# Where does the light go? Energy balance of Rayleigh orders

A grating sends incident light into reflected and transmitted orders, and its lossy parts absorb the rest. This guide derives the balance between the three for TE light and then uses it to check a grating code. At each **Predict**, stop and answer before reading on.

## 1. Premises and conventions

- Fields vary as $e^{-i\omega t}$, so absorption means $\operatorname{Im}\varepsilon>0$. The vacuum wavenumber is $k_0=\omega/c$, and all media have permeability $\mu_0$.
- The structure is uniform along $y$ and has period $p$ along $x$. The $z$ axis points from the incident medium into the substrate.
- For $z<0$ the relative permittivity is a real constant $\varepsilon_1>0$. For $z>d$ it is a real constant $\varepsilon_2$. For $0<z<d$ it is a bounded, piecewise smooth function $\varepsilon(x,z)$, which may be complex.
- The light is TE: the electric field is $E(x,z)\,\hat y$. A plane wave of unit amplitude arrives at angle $\theta$ with $|\theta|<90^\circ$.
- The field is quasi-periodic: $E(x+p,z)=e^{i\alpha_0p}E(x,z)$ with $\alpha_0=k_0\sqrt{\varepsilon_1}\sin\theta$.
- Scattered waves travel or decay away from the grating, and no order is exactly grazing.

Maxwell's equations are $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$. Eliminating $\mathbf H$ for a field along $y$ gives

$$\nabla^2E+k_0^2\,\varepsilon E=0. \tag{1}$$

## 2. The field outside the grating

The function $e^{-i\alpha_0x}E$ has period $p$, so $E$ is a Fourier series

$$E=\sum_m e_m(z)\,e^{i\alpha_mx},\qquad \alpha_m=\alpha_0+\frac{2\pi m}{p}. \tag{2}$$

In a uniform medium, (1) gives $e_m''=-(k_0^2\varepsilon_{1,2}-\alpha_m^2)\,e_m$. Define

$$k_{zm}=\sqrt{k_0^2\varepsilon_1-\alpha_m^2},\qquad k'_{zm}=\sqrt{k_0^2\varepsilon_2-\alpha_m^2},$$

each root being either positive or $i$ times a positive number. The outgoing condition then leaves

$$E=e^{i\alpha_0x+ik_{z0}z}+\sum_m r_m e^{i\alpha_mx-ik_{zm}z}\quad(z<0),$$

$$E=\sum_m t_m e^{i\alpha_mx+ik'_{zm}(z-d)}\quad(z>d).$$

## 3. A flux that knows about absorption

**Predict:** which combination of $E$ and its gradient measures power flow?

From $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ we get $H_x=(i/\omega\mu_0)\,\partial_zE$. The time-averaged Poynting component is therefore

$$S_z=-\tfrac12\operatorname{Re}(E H_x^*)=\frac{1}{2\omega\mu_0}\operatorname{Im}(E^*\partial_zE).$$

The same calculation for $S_x$ gives $\mathbf S=\mathbf J/(2\omega\mu_0)$ with $\mathbf J=\operatorname{Im}(E^*\nabla E)$. Now take its divergence and insert (1):

$$\nabla\cdot\mathbf J=\operatorname{Im}\left(|\nabla E|^2+E^*\nabla^2E\right)=-k_0^2\operatorname{Im}(\varepsilon)\,|E|^2. \tag{3}$$

The term $|\nabla E|^2$ drops out because it is real.

## 4. Integrate over one cell

Let $\Omega$ be the cell $0<x<p$, $0<z<d$. Apply the divergence theorem in each smooth piece of $\Omega$ and add the pieces.

**Predict:** which boundary terms survive?

- *Internal interfaces cancel.* $E$ is tangential and hence continuous. With equal permeability on both sides, every component of $\mathbf H$ is continuous, and so is $\nabla E$. Thus $\mathbf J$ is continuous.
- *Side walls cancel.* Between $x=0$ and $x=p$, both $E$ and $\partial_xE$ gain the factor $e^{i\alpha_0p}$. It disappears from $E^*\partial_xE$, and the outward normals are opposite.
- *Top and bottom remain.*

With (3), this gives

$$\int_0^pJ_z\,dx\,\Big|_{z=0}-\int_0^pJ_z\,dx\,\Big|_{z=d}=k_0^2\int_\Omega\operatorname{Im}(\varepsilon)\,|E|^2\,dx\,dz. \tag{4}$$

## 5. Evaluate the two faces

Different orders are orthogonal over a period, so

$$\int_0^pJ_z\,dx=p\sum_m\operatorname{Im}(e_m^*e_m'). \tag{5}$$

**Bottom face.** Here $e_m=t_m$ and $e_m'=ik'_{zm}t_m$. Each term of the sum in (5) is $|t_m|^2\operatorname{Re}k'_{zm}$.

**Top face, $m\ne0$.** Here $e_m=r_m$ and $e_m'=-ik_{zm}r_m$. Each term is $-|r_m|^2\operatorname{Re}k_{zm}$.

**Predict:** for $m=0$ the incident and reflected waves interfere. Does the interference carry net power?

With $e_0=1+r_0$ and $e_0'=ik_{z0}(1-r_0)$,

$$e_0^*e_0'=ik_{z0}\left(1-|r_0|^2+r_0^*-r_0\right).$$

The difference $r_0^*-r_0$ is imaginary and $k_{z0}$ is real, so the interference part of the product is real. It contributes nothing, and the term is $k_{z0}(1-|r_0|^2)$.

Insert these terms in (4) and divide by $p\,k_{z0}$:

$$\boxed{\,1-\sum_mR_m-\sum_mT_m=\frac{k_0^2}{p\,k_{z0}}\int_\Omega\operatorname{Im}(\varepsilon)\,|E|^2\,dx\,dz\,} \tag{6}$$

$$R_m=|r_m|^2\,\frac{\operatorname{Re}k_{zm}}{k_{z0}},\qquad T_m=|t_m|^2\,\frac{\operatorname{Re}k'_{zm}}{k_{z0}}.$$

Evanescent orders have $\operatorname{Re}k_z=0$ and drop out of the sums. Their fields still enter the integral. If $\operatorname{Im}\varepsilon=0$ throughout the cell, the efficiencies sum to 1.

## 6. Does a truncated code obey the same law?

Let $\varepsilon$ depend on $x$ alone inside the layer, with Fourier coefficients $\varepsilon_n$. Keep a finite set of orders and collect their $e_m$ in a vector $e$. With $\zeta=k_0z$, $a_m=\alpha_m/k_0$ and primes now meaning $d/d\zeta$, projecting (1) on the kept orders gives

$$e''=Ae,\qquad A=\operatorname{diag}(a_m^2)-\mathcal E,\qquad \mathcal E_{mn}=\varepsilon_{m-n}. \tag{7}$$

**Predict:** in a lossless layer, does truncation spoil the energy sum?

Differentiate the flux of the truncated field:

$$\frac{d}{d\zeta}\operatorname{Im}(e^\dagger e')=\operatorname{Im}(e'^\dagger e'+e^\dagger Ae)=-e^\dagger\mathcal E''e,\qquad \mathcal E''=\frac{\mathcal E-\mathcal E^\dagger}{2i}. \tag{8}$$

The entries of $\mathcal E''$ are the Fourier coefficients of $\operatorname{Im}\varepsilon$, so $e^\dagger\mathcal E''e$ is the period average of $\operatorname{Im}(\varepsilon)|E|^2$ for the truncated field. The face terms are those of Section 5. Hence (6) holds for every truncation that contains $m=0$, provided the truncated equations are solved without error. A wrong sum reveals a mistake or a numerical error, while a right sum does not prove convergence.

## 7. Equations for the check

Let $\Gamma_1=\operatorname{diag}(k_{zm}/k_0)$, $\Gamma_2=\operatorname{diag}(k'_{zm}/k_0)$ and $D=k_0d$, and let $u$ be the unit vector of order 0. Continuity of $E$ and $\partial_zE$ requires

$$e(0)=u+r,\quad e'(0)=i\Gamma_1(u-r),\quad e(D)=t,\quad e'(D)=i\Gamma_2t.$$

Write (7) as a first-order system for $y=(e,e')$ and carry it from the bottom to the top:

$$y'=My,\qquad M=\begin{pmatrix}0&1\\A&0\end{pmatrix},\qquad \begin{pmatrix}P\\Q\end{pmatrix}=e^{-MD}\begin{pmatrix}1\\i\Gamma_2\end{pmatrix}.$$

Then $Pt=u+r$ and $Qt=i\Gamma_1(u-r)$. Multiplying the first relation by $i\Gamma_1$ and adding the second eliminates $r$:

$$t=2i\,(i\Gamma_1P+Q)^{-1}\Gamma_1u,\qquad r=Pt-u. \tag{9}$$

For the absorption, put $B=\begin{pmatrix}\mathcal E''&0\\0&0\end{pmatrix}$ and let $G$ be the upper right block of $\exp\left[D\begin{pmatrix}M^\dagger&B\\0&-M\end{pmatrix}\right]$. Variation of constants gives

$$G=\int_0^De^{M^\dagger(D-s)}Be^{-Ms}\,ds.$$

Since $e^{M(D-s)}y(0)=e^{-Ms}y(D)=y(D-s)$, the right side of (6) becomes

$$\frac{k_0}{k_{z0}}\int_0^De^\dagger\mathcal E''e\,d\zeta=\frac{k_0}{k_{z0}}\,y(0)^\dagger G\,y(D). \tag{10}$$

## 8. Numerical illustration: a model nitride grating on oxide

Take a wavelength of 850 nm and incidence from vacuum at 20°. The period is 700 nm, the ridge width $w$ is 280 nm and the ridge height is 300 nm. The grooves are vacuum. The model assigns the nitride ridges an assumed relative permittivity of 4.0 and the oxide substrate an assumed value of 2.1, both real. The results belong to this model.

With $x=0$ at a ridge centre and $f=w/p$, the coefficients are

$$\varepsilon_n=\delta_{n0}+(\varepsilon_r-1)\frac{\sin(\pi nf)}{\pi n},$$

where $\varepsilon_r$ is the ridge permittivity and the fraction means $f$ at $n=0$. Orders $-1$ and $0$ propagate in both outer media, and all others are evanescent in both. Keeping the seven orders from $-3$ to $3$, (9) gives:

| Order $m$ | $R_m$ | $T_m$ |
|---|---|---|
| $-1$ | 0.00516 | 0.45325 |
| $0$ | 0.04573 | 0.49586 |

The sum, taken before rounding the entries, is 1.000000. The lossless check is passed.

**Predict:** what happens if a code adds bare $|r_m|^2$ and $|t_m|^2$ for the propagating orders?

The total becomes 0.7546. The missing factors $\operatorname{Re}k_z/k_{z0}$ show up as a false gain or loss.

**Predict:** what changes if we keep the three orders from $-1$ to $1$?

The sum is again 1.000000, but $T_0$ becomes 0.45202 instead of 0.49586. This is the warning of Section 6 in numbers: energy balance and convergence are separate tests.

Ridge height $d$ is varied in the plot for the lossless grating, with the wavelength held at 850 nm, the angle at 20°, the period at 700 nm, the ridge width at 280 nm and both permittivities unchanged. The energy sums of the two truncations lie on top of each other at 1 for every height. The $T_0$ curves do not coincide, and the vertical line marks the height at which the values above were taken.

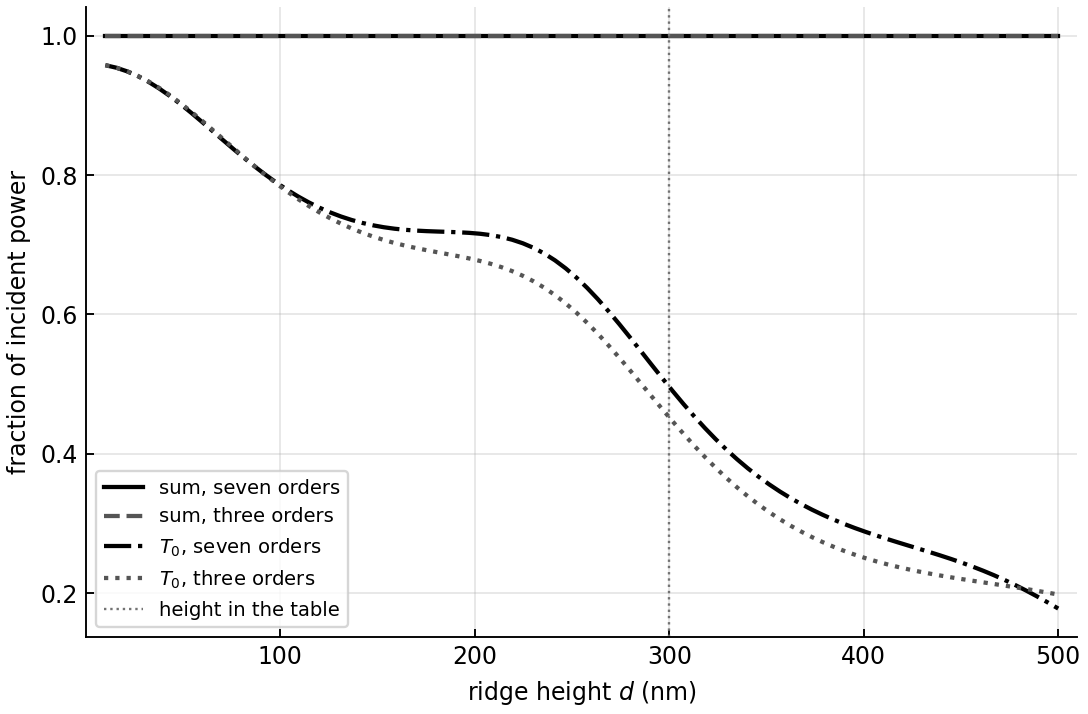

Finally, test the absorption term. Give the ridges an assumed imaginary permittivity of 0.05 and repeat the seven-order run. The left side of (6), from the efficiencies, is 0.055251. The right side, from the field integral (10), is 0.055251. The two agree, so the check covers the lossy branch of the code as well as the lossless one.